## Appendix: Hot plateau between the thermal and reaction fronts of an adiabatic bed

### Premises and notation

A fresh bed at temperature $T_0$ fills $x>0$. From $t=0$ it is fed at $x=0$ with gas at $T_0$ that carries a reactant. The flow is one-dimensional, the walls pass no heat, and gas and solid share one temperature $T(x,t)$ at each place. The excess temperature is $\theta=T-T_0$.

The superficial velocity $u$, the reactant concentration $c_0$ (moles per gas volume) and the gas heat capacity $C_g$ (per gas volume, at constant pressure) refer to the inlet state. Thus $uc_0$ and $uC_g$ are fluxes per bed cross-section. The bed has the capacity $q_b$ (moles of reactant per bed volume) and the heat capacity $C_b$ (per bed volume). All these quantities are constant and positive. Neither $C_b$ nor the flux $uC_g$ changes on reaction. Storage of reactant and of heat in the void gas is set to zero.

The reaction enthalpy $\Delta H<0$ is counted per mole of reactant. Since the heat capacities are the same before and after reaction, Kirchhoff's law makes $\Delta H$ independent of temperature.

Let $q(x,t)$ be the reactant taken up per bed volume and $c(x,t)$ the reactant flux divided by the inlet velocity $u$. The balances of reactant and enthalpy are

$$u\,\frac{\partial c}{\partial x}=-\frac{\partial q}{\partial t},\qquad
C_b\frac{\partial\theta}{\partial t}+uC_g\frac{\partial\theta}{\partial x}=|\Delta H|\,\frac{\partial q}{\partial t}.$$

Axial heat conduction is zero except in Problem 6. The reaction front is sharp except in Problem 5.

### Problem 1. Speed and heat output of the reaction front

The reaction is so fast that a sharp front at $x_r(t)$ separates spent bed ($q=q_b$, $c=c_0$) from fresh bed ($q=0$, $c=0$). Find the speed of the front and the heat it releases per time and cross-section.

**Solution.** Integrate the reactant balance from the inlet to a point beyond the front. The flux enters as $uc_0$ and leaves as zero, so

$$\frac{d}{dt}\int q\,dx=q_b\frac{dx_r}{dt}=uc_0 .$$

The front therefore starts at $x=0$ and moves with the constant speed

$$w_r=\frac{uc_0}{q_b}.$$

In a time $dt$ it converts $q_bw_r\,dt$ moles per cross-section. The heat output is

$$Q=|\Delta H|\,q_bw_r=uc_0|\Delta H| .$$

In the enthalpy balance the source is thus $Q\,\delta(x-w_rt)$.

### Problem 2. Speed of the thermal front

Find how a temperature profile moves where no reaction takes place. Then find the profile left by a heat $E$ per cross-section that is released at place $x_0$ and time $s$.

**Solution.** Without a source the enthalpy balance reads

$$\frac{\partial\theta}{\partial t}+w_T\frac{\partial\theta}{\partial x}=0,\qquad w_T=\frac{uC_g}{C_b}.$$

Its solutions are $\theta=g(x-w_Tt)$, so each profile moves with speed $w_T$ and keeps its shape. The released heat first gives $\theta=(E/C_b)\,\delta(x-x_0)$, because $C_b\int\theta\,dx=E$. At a later time $t$ this has become

$$\theta=\frac{E}{C_b}\,\delta\bigl(x-x_0-w_T(t-s)\bigr).$$

The heat released at the very start, at $x_0=0$ and $s=0$, lies at $x=w_Tt$. This point is the thermal front.

### Problem 3. The plateau

Superpose the heat released by the moving reaction front. Find the temperature for $w_T\ne w_r$ while both fronts are inside the bed, and state on which side of the reaction front the hot zone lies.

**Solution.** Between $s$ and $s+ds$ the reaction front releases $Q\,ds$ at $x_0=w_rs$. By Problem 2 this heat is found at time $t$ at

$$X(s)=w_rs+w_T(t-s),\qquad 0\le s\le t .$$

The position $X$ is linear in $s$. It runs from the thermal front $X(0)=w_Tt$ to the reaction front $X(t)=w_rt$. Heat released during $ds$ is spread over the length $|dX|=|w_T-w_r|\,ds$. Its amount per bed volume is $Q/|w_T-w_r|$ at every place between the fronts, and zero elsewhere. Division by $C_b$ gives a flat plateau of height

$$\boxed{\;\Delta T=\frac{Q}{C_b|w_T-w_r|}=\frac{uc_0|\Delta H|}{C_b\,|w_T-w_r|}\;}$$

Its position follows from the order of the two fronts:

- For $w_T>w_r$ the plateau fills $w_rt<x<w_Tt$, ahead of the reaction front, in fresh bed.
- For $w_T<w_r$ it fills $w_Tt<x<w_rt$, behind the reaction front, in spent bed.

The stored heat is $C_b\Delta T\,|w_T-w_r|\,t=Qt$, which equals the heat released since $t=0$.

### Problem 4. Two limiting temperature rises

Define the rise $\Delta T_g$ that results if the gas flux takes up all the heat, and the rise $\Delta T_s$ that results if all the heat stays where it is released:

$$\Delta T_g=\frac{c_0|\Delta H|}{C_g},\qquad \Delta T_s=\frac{q_b|\Delta H|}{C_b}.$$

Express $\Delta T$ through these two, and show how it depends on $u$.

**Solution.** Take the reciprocal of the plateau height and insert the two speeds:

$$\frac1{\Delta T}=\frac{C_b}{uc_0|\Delta H|}\left|\frac{uC_g}{C_b}-\frac{uc_0}{q_b}\right|
=\left|\frac{C_g}{c_0|\Delta H|}-\frac{C_b}{q_b|\Delta H|}\right| .$$

Hence

$$\frac1{\Delta T}=\left|\frac1{\Delta T_g}-\frac1{\Delta T_s}\right| .$$

The velocity has cancelled: at fixed inlet composition, temperature and pressure, a change of flow alters the speeds of both fronts in the same ratio and leaves the plateau temperature as it is.

The ratio of the speeds is

$$\rho=\frac{w_r}{w_T}=\frac{c_0C_b}{q_bC_g}=\frac{\Delta T_g}{\Delta T_s}.$$

For $\rho<1$ the reciprocal relation becomes $\Delta T=\Delta T_g/(1-\rho)$, which exceeds $\Delta T_g$. The excess arises because the reaction front advances into bed that the plateau has already heated. For $\rho>1$ it becomes $\Delta T=\Delta T_s/(1-1/\rho)$, which exceeds $\Delta T_s$. In both cases the plateau is hotter than the smaller of the two limiting rises.

### Problem 5. A reaction front of finite width

Replace the sharp front by the rate law $\partial q/\partial t=kc\,(q_b-q)$ with constant $k>0$. Find a front that travels without change of shape, and its temperature profile. Show that the plateau height is unchanged.

**Solution.** Put $\xi=x-w_rt$, $c=c_0f(\xi)$ and $q=q_bf(\xi)$, with $f\to1$ far behind the front and $f\to0$ far ahead of it. The reactant balance becomes $uc_0f'=w_rq_bf'$, which holds for $w_r=uc_0/q_b$. The rate law becomes

$$-w_rq_bf'=kc_0q_b\,f(1-f)\quad\Longrightarrow\quad f'=-\frac{kq_b}{u}\,f(1-f).$$

With the origin placed where $f=1/2$, the solution is

$$f(\xi)=\frac1{1+e^{\xi/\ell}},\qquad \ell=\frac{u}{kq_b}.$$

For a temperature $\theta(\xi)$ that travels with the front, the enthalpy balance reads

$$C_b(w_T-w_r)\,\theta'=-|\Delta H|\,w_rq_bf'=-Qf' .$$

Integration gives $C_b(w_T-w_r)\,\theta=-Qf+\text{const}$. The constant follows from the side that the heat does not reach.

- For $w_T>w_r$ heat moves forward relative to the front, so $\theta\to0$ where $f\to1$. Then $\theta=\Delta T\,(1-f)$.
- For $w_T<w_r$ heat falls behind the front, so $\theta\to0$ where $f\to0$. Then $\theta=\Delta T\,f$.

In both cases the temperature climbs over a distance set by $\ell$ to the height $\Delta T$ of Problem 3. The rate constant sets the width of the front and leaves the plateau height unchanged.

### Problem 6. Heat conduction and coinciding speeds

Let the bed conduct heat axially with constant conductivity $K$, and put $D=K/C_b$ and $v=w_T-w_r$. To leave out the effect of the inlet, let the bed extend to infinity on both sides, with the sharp source starting at $x=0$ at $t=0$. Find the temperature at the reaction front, the long-time profile for $v\ne0$, and the behaviour for $v=0$.

**Solution.** In the frame of the reaction front, $\xi=x-w_rt$, the enthalpy balance is

$$\frac{\partial\theta}{\partial t}+v\frac{\partial\theta}{\partial\xi}=D\frac{\partial^2\theta}{\partial\xi^2}+\frac{Q}{C_b}\,\delta(\xi).$$

Heat of age $a$ forms a Gaussian centred at $va$ with variance $2Da$. Summing over all ages gives

$$\theta(\xi,t)=\frac{Q}{C_b}\int_0^t\frac{e^{-(\xi-va)^2/(4Da)}}{\sqrt{4\pi Da}}\,da .$$

At $\xi=0$ the substitution $a=4Dz^2/v^2$ turns the integral into that of an error function:

$$\theta(0,t)=\frac{Q}{C_b|v|}\,\operatorname{erf}\!\left(|v|\sqrt{\frac{t}{4D}}\right)\;\longrightarrow\;\Delta T\qquad(t\to\infty).$$

The long-time profile obeys $v\theta'=D\theta''$ away from the source. Take $v>0$. The bounded solution ahead of the front is a constant $A$. Behind it, the solution that vanishes far away is $Ae^{v\xi/D}$, with the same $A$ by continuity. The step of the slope at the source requires

$$D\left[\theta'(0^-)-\theta'(0^+)\right]=Av=\frac{Q}{C_b},$$

so $A=\Delta T$. The case $v<0$ is the mirror image. Conduction thus adds a tail of decay length $D/|v|$ on the cold side of the reaction front and leaves the plateau height as it was.

For $v\to0$ at fixed $t$, the slope of the error function at zero, $2/\sqrt\pi$, gives

$$\theta(0,t)=\frac{Q}{C_b}\sqrt{\frac{t}{\pi D}} .$$

When the two speeds coincide, the front keeps its heat with it. Its temperature then grows as $\sqrt t$ and has no upper bound within the model.

### Problem 7. What leaves the bed

A bed of length $L$ without conduction has a sharp reaction front. Find when hot gas and unreacted feed leave it, and check the total heat carried out.

**Solution.** The reaction front reaches the outlet at $L/w_r$. From then on the reactant passes through and no more heat is released.

For $w_T>w_r$ the outlet gas is at $T_0+\Delta T$ from $L/w_T$ until $L/w_r$. Hot gas precedes the reactant by $L/w_r-L/w_T$.

For $w_T<w_r$ the hot gas and the reactant appear together at $L/w_r$. The rear of the plateau then needs until $L/w_T$ to leave.

In both cases hot gas flows out for the time $L\,|1/w_r-1/w_T|$. It carries the heat

$$uC_g\,\Delta T\,L\,\frac{|w_T-w_r|}{w_rw_T}=\frac{uC_g}{C_bw_T}\,\frac{QL}{w_r}=\frac{QL}{w_r}=q_bL|\Delta H| ,$$

which is the full heat of reaction of the bed.

### Problem 8. Silane in nitrogen on copper oxide

Nitrogen with 1 percent of silane (mole fraction $y$) enters a copper oxide bed of length 0.5 m at 300 K, 100 kPa and a superficial velocity of 0.1 m/s. The model assumes the reaction

$$\mathrm{SiH_4+4\,CuO\to SiO_2+4\,Cu+2\,H_2O(g)},$$

with all the water carried off by the gas. It uses these assumed parameters:

| Assumed parameter | Value |
|---|---|
| Heat of reaction $\lvert\Delta H\rvert$ per mole of silane | 800 kJ/mol |
| Accessible CuO per bed volume, $n_{ox}$ | 8000 mol/m³ |
| Bed heat capacity $C_b$ | 1 J/(cm³ K) |
| Molar heat capacity of the gas, $c_p$, for every $y$ | 30 J/(mol K) |
| Axial conductivity $K$ | 0.3 W/(m K) |

Find (a) the speeds of the fronts and the plateau, (b) its extent after 3600 s and the outlet times, and (c) the largest silane fraction for which the plateau rise stays within 200 K.

**Solution.** (a) The ideal gas law gives

$$c_0=\frac{yP}{RT_0},\qquad C_g=\frac{c_pP}{RT_0},\qquad q_b=\frac{n_{ox}}4 ,$$

where the last relation counts four CuO per silane. The values are $c_0=$ 0.401 mol/m³, $C_g=$ 1200 J/(m³ K) and $q_b=$ 2000 mol/m³. Problems 1 and 2 then yield

- reaction front: $w_r=$ 0.0200 mm/s;
- thermal front: $w_T=$ 0.120 mm/s.

Since $w_T>w_r$, the plateau lies ahead of the reaction front, in copper oxide that has not yet reacted. Its height is

$$\Delta T=\frac{uc_0|\Delta H|}{C_b(w_T-w_r)},$$

which is 320 K and gives a plateau temperature of 620 K. The limiting rises of Problem 4 are $\Delta T_g=$ 267 K and $\Delta T_s=$ 1600 K. The plateau rise is 1.20 times the rise $\Delta T_g$.

(b) After 3600 s the reaction front stands at 7.22 cm and the thermal front at 43.3 cm. Both are inside the bed, and the plateau between them is 36.1 cm long. The conduction tail of Problem 6 has the decay length $K/[C_b(w_T-w_r)]=$ 2.99 mm, less than a tenth of the plateau length.

In the model without conduction, hot gas reaches the outlet at 4160 s and silane at 2.49 × 10⁴ s. The outlet temperature therefore rises before silane breaks through.

(c) With $\Delta T_g=y|\Delta H|/c_p$, the speed ratio is $\rho=yC_b/(c_pq_b)$. The speeds coincide at

$$y^*=\frac{c_pq_b}{C_b},$$

which is 6 percent. For $y>y^*$ Problem 4 gives $\Delta T>\Delta T_s$, and $\Delta T_s$ is above the allowed rise $\Delta T_{lim}$. At $y=y^*$ the sharp model without conduction has no finite plateau. The permitted feeds therefore have $y<y^*$, where

$$\frac1{\Delta T}=\frac{c_p}{y|\Delta H|}-\frac1{\Delta T_s}$$

shows that $\Delta T$ grows with $y$. Setting $\Delta T=\Delta T_{lim}$ and solving for $y$ gives

$$y_{max}=\frac{c_p}{|\Delta H|}\left(\frac1{\Delta T_{lim}}+\frac1{\Delta T_s}\right)^{-1}.$$

The limit is 0.667 percent of silane. The given feed of 1 percent exceeds it and would have to be diluted with nitrogen by a factor of at least 1.50. By Problem 4, a change of the flow velocity at fixed composition would not lower the plateau temperature.

The limit $y_{max}$ follows from the growth of $\Delta T$ with $y$ below $y^*$, which is plotted together with $\Delta T_g$ for the fixed assumed parameters of the table. The plateau rise lies above the straight line of $\Delta T_g$ by a margin that widens with $y$, and it reaches the allowed 200 K at 0.667 percent of silane.

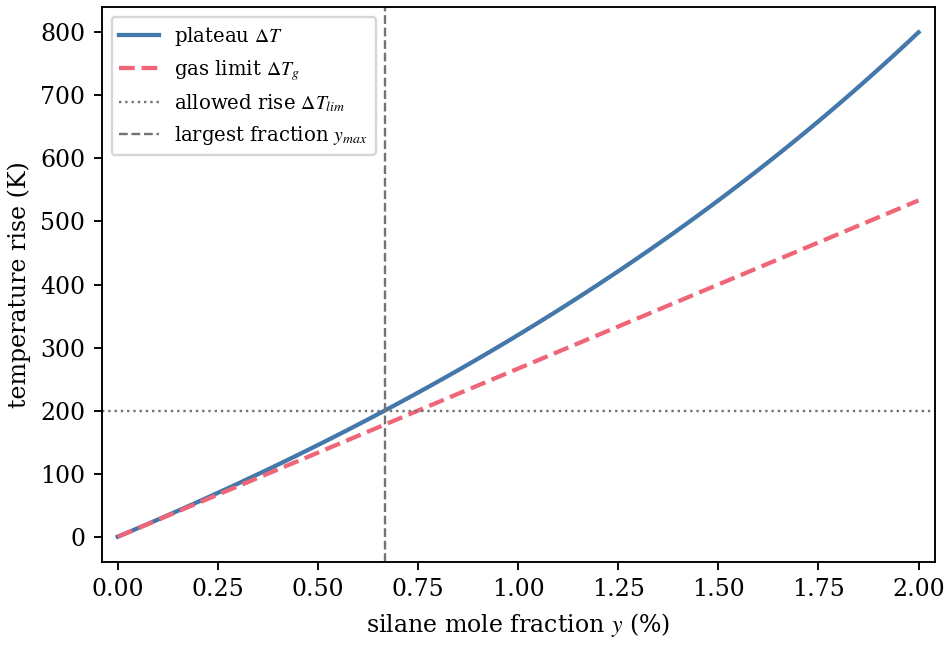

